\section*{Cancellation of a Rabi-amplitude error by the BB1 sequence}

\subsection*{Premises and conventions}

A hole spin in a germanium quantum dot is modelled as a two-level system whose basis states are the Zeeman-split states of its lowest Kramers doublet. The Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ act on these two states. The drive is resonant, and the description uses the frame rotating at the drive frequency, with the counter-rotating terms dropped. While a pulse of phase $\phi$ is on, the Hamiltonian is
\begin{equation}
H_\phi=\frac{\hbar\Omega(1+e)}{2}\,\sigma_\phi ,\qquad
\sigma_\phi=\cos\phi\,\sigma_x+\sin\phi\,\sigma_y .
\label{eq:ham}
\end{equation}
Here $\Omega>0$ is the nominal angular Rabi frequency and $e$ is the fractional amplitude error. A positive $e$ means that the drive is too strong. Four further premises are used:
\begin{itemize}
\item the error $e$ has the same value in every pulse of one sequence;
\item the pulses are rectangular and follow each other without gaps;
\item the phases $\phi$ and the pulse durations are free of error;
\item detuning, decoherence and leakage out of the two levels are absent.
\end{itemize}

A pulse meant to rotate the spin by an angle $\vartheta$ lasts for a time $\vartheta/\Omega$. With the notation
\begin{equation}
R_\phi(\vartheta)=\exp\!\left(-\tfrac{i}{2}\vartheta\,\sigma_\phi\right),
\label{eq:rot}
\end{equation}
the intended operation is $R_\phi(\vartheta)$, and integration of the Schr\"odinger equation with the constant Hamiltonian \eqref{eq:ham} shows that the operation performed is $R_\phi(\vartheta(1+e))$. In a product of operators the rightmost factor acts first.

The target is $R_0(\theta)$ with $0<\theta<4\pi$. The BB1 sequence applies the target pulse and then three correcting pulses: $\pi$ at phase $p$, $2\pi$ at phase $3p$, and $\pi$ at phase $p$. The complete operation is
\begin{equation}
U=W\,R_0(\theta(1+e)),
\label{eq:U}
\end{equation}
\begin{equation}
W=R_p(\pi(1+e))\,R_{3p}(2\pi(1+e))\,R_p(\pi(1+e)).
\label{eq:W}
\end{equation}
The phase $p$ is left open at first, and the derivation fixes it. The abbreviations
\begin{equation}
\delta=\pi e,\qquad c=\cos p,\qquad s=\sin p
\label{eq:abbr}
\end{equation}
are used throughout.

\subsection*{Measure of the error}

Since $R_0(\theta(1+e))=R_0(\theta e)R_0(\theta)$, the operation \eqref{eq:U} splits into the target followed by an error operator $E$:
\begin{equation}
U=E\,R_0(\theta),\qquad E=W\,R_0(\theta e).
\label{eq:E}
\end{equation}
Every factor of $E$ is unitary with determinant one, so $E$ is as well. It therefore has the form
\begin{equation}
E=E_0-i\,(v_x\sigma_x+v_y\sigma_y+v_z\sigma_z),\qquad
E_0^2+|\mathbf v|^2=1,
\label{eq:quat}
\end{equation}
with real $E_0$ and real $\mathbf v$. The fidelity is defined by the overlap of the two operations,
\begin{equation}
F=\left|\tfrac12\operatorname{tr}\!\left[R_0(\theta)^\dagger U\right]\right|^2 .
\label{eq:F}
\end{equation}
The trace is cyclic, so it equals $\operatorname{tr}E=2E_0$. Hence
\begin{equation}
1-F=1-E_0^2=|\mathbf v|^2 .
\label{eq:infid}
\end{equation}

This quantity has a direct meaning for states. Let the ideal final state $|\psi\rangle$ have the Bloch vector $\mathbf r$ with $|\mathbf r|=1$. The state obtained is $E|\psi\rangle$, and the probability of finding $|\psi\rangle$ in it is
\begin{equation}
|\langle\psi|E|\psi\rangle|^2=|E_0-i\,\mathbf v\cdot\mathbf r|^2
=1-|\mathbf v|^2+(\mathbf v\cdot\mathbf r)^2 .
\label{eq:state}
\end{equation}
The state infidelity is therefore $|\mathbf v|^2-(\mathbf v\cdot\mathbf r)^2$. Its largest value, reached for $\mathbf r\perp\mathbf v$, is $1-F$. The mean of $(\mathbf v\cdot\mathbf r)^2$ over the unit sphere is $|\mathbf v|^2/3$, so the mean state infidelity is $\tfrac23(1-F)$.

Without the correcting pulses, $W$ is replaced by the identity and $E=R_0(\theta e)$. Then $\mathbf v$ points along $x$ with $v_x=\sin(\theta e/2)$, and
\begin{equation}
1-F_{\rm bare}=\sin^2\frac{\theta e}{2}=\frac{\theta^2e^2}{4}+O(e^4).
\label{eq:bare}
\end{equation}

\subsection*{Reduction of the correcting block}

Two properties of $\sigma_\phi$ are needed. The products of the Pauli matrices give $\sigma_\phi^2=1$ and
\begin{equation}
\sigma_\phi\sigma_\chi+\sigma_\chi\sigma_\phi=2\cos(\chi-\phi).
\label{eq:anti}
\end{equation}
Multiplication of \eqref{eq:anti} by $\sigma_\phi$ from the right yields
\begin{equation}
\sigma_\phi\sigma_\chi\sigma_\phi=2\cos(\chi-\phi)\,\sigma_\phi-\sigma_\chi=\sigma_{2\phi-\chi}.
\label{eq:reflect}
\end{equation}
The last equality follows component by component from
\begin{equation}
\begin{aligned}
2\cos(\chi-\phi)\cos\phi&=\cos\chi+\cos(2\phi-\chi),\\
2\cos(\chi-\phi)\sin\phi&=\sin\chi+\sin(2\phi-\chi).
\end{aligned}
\label{eq:trig}
\end{equation}
Because $\sigma_\phi^2=1$, the same reflection acts on each power of $\sigma_\chi$, and so on each exponential:
\begin{equation}
\sigma_\phi\,e^{-ia\sigma_\chi}\,\sigma_\phi=e^{-ia\sigma_{2\phi-\chi}} .
\label{eq:reflectexp}
\end{equation}

The intended rotations are now separated from their errors. From $R_p(\pi)=-i\sigma_p$ and $R_{3p}(2\pi)=-1$ it follows that
\begin{equation}
R_p(\pi(1+e))=-i\sigma_p\,e^{-i\delta\sigma_p/2},\qquad
R_{3p}(2\pi(1+e))=-e^{-i\delta\sigma_{3p}} .
\label{eq:split}
\end{equation}
In \eqref{eq:W} the numerical factors multiply to $(-i)(-1)(-i)=1$. The matrix $\sigma_p$ commutes with $e^{-i\delta\sigma_p/2}$, so one factor $\sigma_p$ can be moved to the far left and the other to the far right:
\begin{equation}
W=\sigma_p\,e^{-i\delta\sigma_p/2}\,e^{-i\delta\sigma_{3p}}\,e^{-i\delta\sigma_p/2}\,\sigma_p .
\label{eq:sandwich}
\end{equation}
Inserting $\sigma_p^2=1$ between the exponentials and applying \eqref{eq:reflectexp} with $\phi=p$ leaves $\sigma_p$ unchanged and turns $\sigma_{3p}$ into $\sigma_{-p}$. The result is
\begin{equation}
W=e^{-i\delta\sigma_p/2}\;e^{-i\delta\sigma_{-p}}\;e^{-i\delta\sigma_p/2}.
\label{eq:strang}
\end{equation}
At $e=0$ the block is the identity, so the correcting pulses leave an error-free target unchanged. For $e\neq0$ the block is a product of three rotations whose angles are proportional to $e$, about axes that lie symmetrically on either side of the $x$ axis.

\subsection*{Removal of the first and second orders}

The block \eqref{eq:strang} is expanded as $W=1+W_1\delta+W_2\delta^2+O(\delta^3)$. The first-order term is the sum of the three exponents:
\begin{equation}
W_1=-i\left(\tfrac12\sigma_p+\sigma_{-p}+\tfrac12\sigma_p\right)
=-i(\sigma_p+\sigma_{-p})=-2ic\,\sigma_x .
\label{eq:W1}
\end{equation}
The $y$ components cancel because the two axes have opposite phases.

The second-order term follows from symmetry. The product \eqref{eq:strang} reads the same from left to right and from right to left. Changing the sign of $\delta$ inverts each factor, and the palindromic order then makes the whole product the inverse:
\begin{equation}
W(\delta)\,W(-\delta)=1 .
\label{eq:sym}
\end{equation}
At order $\delta^2$ this identity reads $2W_2-W_1^2=0$. Thus $W_2=W_1^2/2$, which is also the second-order coefficient of $e^{W_1\delta}$. Therefore
\begin{equation}
W=e^{-2ic\,\delta\,\sigma_x}+O(\delta^3).
\label{eq:Wexp}
\end{equation}

The error of the target pulse is a rotation about the same axis. With $e=\delta/\pi$,
\begin{equation}
R_0(\theta e)=\exp\!\left(-i\,\frac{\theta}{2\pi}\,\delta\,\sigma_x\right).
\label{eq:targeterr}
\end{equation}
The exponents in \eqref{eq:Wexp} and \eqref{eq:targeterr} commute, so the error operator \eqref{eq:E} becomes
\begin{equation}
E=\exp\!\left[-i\left(2c+\frac{\theta}{2\pi}\right)\delta\,\sigma_x\right]+O(\delta^3).
\label{eq:Eexp}
\end{equation}
The first-order term vanishes if and only if the round bracket is zero, and the second-order term then vanishes with it. This fixes the phase:
\begin{equation}
\cos p=-\frac{\theta}{4\pi},\qquad p=\arccos\!\left(-\frac{\theta}{4\pi}\right).
\label{eq:phase}
\end{equation}
A real solution exists because $0<\theta<4\pi$. The phase $-p$ satisfies the same condition. With either choice $E=1+O(e^3)$. The vector $\mathbf v$ is then of order $e^3$, and by \eqref{eq:infid} the infidelity is of order $e^6$ or higher. The coefficient of $e^6$ requires the third order of $\mathbf v$.

\subsection*{Closed form of the block}

The third order is obtained from a closed form of \eqref{eq:strang}. Since $\sigma_{-p}^2=1$, the middle factor is $\cos\delta-i\sin\delta\,\sigma_{-p}$, and
\begin{equation}
W=\cos\delta\,e^{-i\delta\sigma_p}
-i\sin\delta\;e^{-i\delta\sigma_p/2}\,\sigma_{-p}\,e^{-i\delta\sigma_p/2}.
\label{eq:two}
\end{equation}
For the second term let $C=\cos2p$ and $\tau=\sigma_{-p}-C\sigma_p$. By \eqref{eq:anti}, $\sigma_p\sigma_{-p}+\sigma_{-p}\sigma_p=2C$, so $\tau$ anticommutes with $\sigma_p$. Moving $\tau$ through an exponential of $\sigma_p$ reverses the sign of the exponent, which gives
\begin{equation}
e^{-i\delta\sigma_p/2}\,\tau\,e^{-i\delta\sigma_p/2}=\tau .
\label{eq:tau}
\end{equation}
The part along $\sigma_p$ commutes with the exponentials:
\begin{equation}
e^{-i\delta\sigma_p/2}\,\sigma_p\,e^{-i\delta\sigma_p/2}=\sigma_p\,e^{-i\delta\sigma_p}
=\cos\delta\,\sigma_p-i\sin\delta .
\label{eq:par}
\end{equation}
Inserting $\sigma_{-p}=C\sigma_p+\tau$ into \eqref{eq:two} and collecting terms gives
\begin{equation}
\begin{aligned}
W={}&\cos^2\delta-C\sin^2\delta\\
&-i\sin\delta\left\{\left[\cos\delta-C(1-\cos\delta)\right]\sigma_p+\sigma_{-p}\right\}.
\end{aligned}
\label{eq:collect}
\end{equation}
With $1+C=2c^2$, the square bracket equals $1-2c^2(1-\cos\delta)$. The substitutions $\sigma_p+\sigma_{-p}=2c\,\sigma_x$ and $\sigma_p=c\,\sigma_x+s\,\sigma_y$ then lead to
\begin{equation}
W=w_0-i(w_x\sigma_x+w_y\sigma_y),
\label{eq:closed}
\end{equation}
\begin{equation}
\begin{aligned}
w_0&=1-2c^2\sin^2\delta,\\
w_x&=2c\sin\delta\left[1-c^2(1-\cos\delta)\right],\\
w_y&=-2c^2s\,\sin\delta\,(1-\cos\delta).
\end{aligned}
\label{eq:w}
\end{equation}

\subsection*{The leading infidelity}

The phase condition \eqref{eq:phase} gives $\theta e/2=-2c\delta$. With $b=2c\delta$ the error of the target pulse is $R_0(\theta e)=\cos b+i\sin b\,\sigma_x$. Multiplying \eqref{eq:closed} by this factor and using $\sigma_y\sigma_x=-i\sigma_z$ gives the components of $E$:
\begin{equation}
\begin{aligned}
E_0&=w_0\cos b+w_x\sin b, & v_x&=w_x\cos b-w_0\sin b,\\
v_y&=w_y\cos b, & v_z&=w_y\sin b .
\end{aligned}
\label{eq:v}
\end{equation}
Since $v_y^2+v_z^2=w_y^2$, the infidelity is
\begin{equation}
1-F=(w_x\cos b-w_0\sin b)^2+w_y^2 .
\label{eq:full}
\end{equation}
This expression holds for every $e$ under the stated premises.

Its expansion needs both terms to third order. From \eqref{eq:w},
\begin{equation}
w_y=-c^2s\,\delta^3+O(\delta^5).
\label{eq:wy3}
\end{equation}
For the other term the ingredients are
\begin{equation}
\begin{aligned}
w_x&=2c\delta-\left(\tfrac13c+c^3\right)\delta^3+O(\delta^5), & \cos b&=1-2c^2\delta^2+O(\delta^4),\\
w_0&=1-2c^2\delta^2+O(\delta^4), & \sin b&=2c\delta-\tfrac43c^3\delta^3+O(\delta^5).
\end{aligned}
\label{eq:ingredients}
\end{equation}
The two products are
\begin{equation}
\begin{aligned}
w_x\cos b&=2c\delta-\left(\tfrac13c+5c^3\right)\delta^3+O(\delta^5),\\
w_0\sin b&=2c\delta-\tfrac{16}{3}c^3\delta^3+O(\delta^5).
\end{aligned}
\label{eq:products}
\end{equation}
The linear terms cancel in the difference, and the cubic terms combine to
\begin{equation}
v_x=-\tfrac13c(1-c^2)\delta^3+O(\delta^5)=-\tfrac13cs^2\,\delta^3+O(\delta^5).
\label{eq:vx3}
\end{equation}
Both $v_x$ and $w_y$ are odd functions of $\delta$, so their squares contain even powers alone. The sum of the squares is
\begin{equation}
1-F=\left(\tfrac19c^2s^4+c^4s^2\right)\delta^6+O(\delta^8).
\label{eq:sum}
\end{equation}
With $s^2=1-c^2$ and $\delta=\pi e$ this becomes
\begin{equation}
1-F=\frac{\pi^6}{9}\,c^2(1-c^2)(1+8c^2)\,e^6+O(e^8),\qquad
c=-\frac{\theta}{4\pi}.
\label{eq:result}
\end{equation}
For $0<\theta<4\pi$ one has $0<c^2<1$. The coefficient is then positive, and the infidelity is of sixth order and no higher.

Division of \eqref{eq:result} by \eqref{eq:bare}, with $\theta^2/4=4\pi^2c^2$, gives the factor by which the sequence changes the infidelity:
\begin{equation}
\frac{1-F}{1-F_{\rm bare}}=\frac{\pi^4}{36}\,(1-c^2)(1+8c^2)\,e^4+O(e^6).
\label{eq:ratio}
\end{equation}

The result does not depend on where the block stands relative to the target pulse. Let a fraction $\lambda$ of the target rotation precede the block and the rest follow it, with $0\le\lambda\le1$:
\begin{equation}
U_\lambda=R_0((1-\lambda)\theta(1+e))\,W\,R_0(\lambda\theta(1+e)).
\label{eq:place}
\end{equation}
Rotations about $x$ commute and the trace is cyclic, so
\begin{equation}
\operatorname{tr}\!\left[R_0(\theta)^\dagger U_\lambda\right]=\operatorname{tr}\!\left[W R_0(\theta e)\right]=\operatorname{tr}E .
\label{eq:placetrace}
\end{equation}
The fidelity \eqref{eq:F} is the same for every $\lambda$.

\subsection*{Illustration: a spin flip with a miscalibrated drive}

The model hole qubit is to perform a rotation by $\theta=\pi$, and its drive amplitude is too large by 2 percent. The nominal Rabi frequency $\Omega/2\pi$ is an assumed 10 MHz. It sets the durations and does not enter the infidelities, which depend on $\theta$ and $e$ alone.

For $\theta=\pi$ the phase condition \eqref{eq:phase} gives $c=-1/4$. The phases of the correcting pulses are
\begin{itemize}
\item $p$ = 104.48 degrees for the two $\pi$ pulses;
\item $3p$ = 313.43 degrees for the $2\pi$ pulse.
\end{itemize}
The coefficient in \eqref{eq:result} becomes
\begin{equation}
\frac{\pi^6}{9}\cdot\frac1{16}\cdot\frac{15}{16}\cdot\frac32=\frac{5\pi^6}{2^9}.
\label{eq:coefpi}
\end{equation}

A single pulse rotates the spin too far by $\pi e$, which is 3.60 degrees. By \eqref{eq:bare} its infidelity is 9.87 × 10⁻⁴. For the BB1 sequence the closed form \eqref{eq:full} gives an infidelity of 6.00 × 10⁻¹⁰, and the leading term $5\pi^6e^6/2^9$ gives 6.01 × 10⁻¹⁰. The two values differ by 0.062 percent. The mean state infidelity after the sequence is two thirds of the closed-form value, 4.00 × 10⁻¹⁰.

The remaining error is a rotation by the angle $2\arcsin|\mathbf v|$, which is 0.00281 degrees. The sequence thus lowers the infidelity of the model qubit by a factor of 1.64 × 10⁶.

The price is time. The nominal angles add up to $\theta+4\pi=5\pi$, so the sequence lasts 250 ns, against 50 ns for the single pulse. A drive that is too weak by the same fraction has the same infidelities, because \eqref{eq:bare} and \eqref{eq:full} are even in $e$.

The infidelity of the single pulse is compared with that of the BB1 sequence, in closed form and in leading order, as a function of a positive amplitude error $e$ at fixed $\theta=\pi$. The sequence has the lower infidelity over the whole range shown, but its advantage shrinks as the error grows. The leading term follows the closed form at small errors and lies visibly above it at the largest ones.

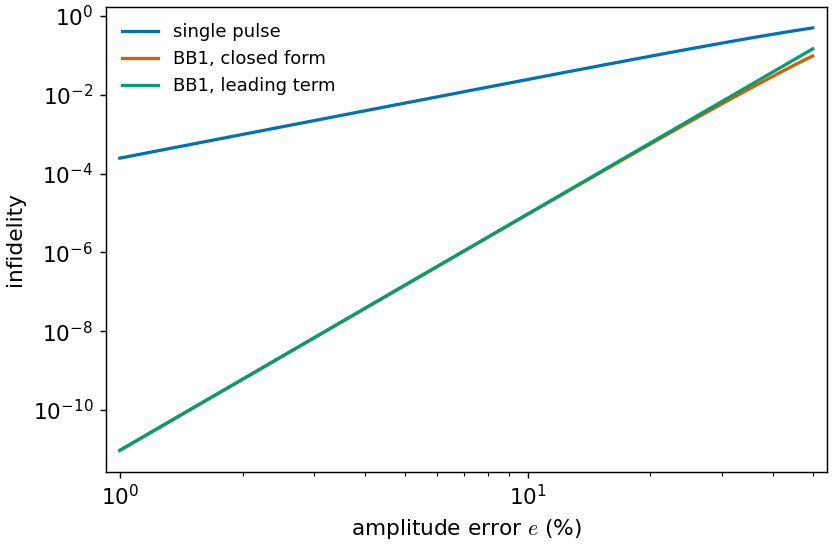

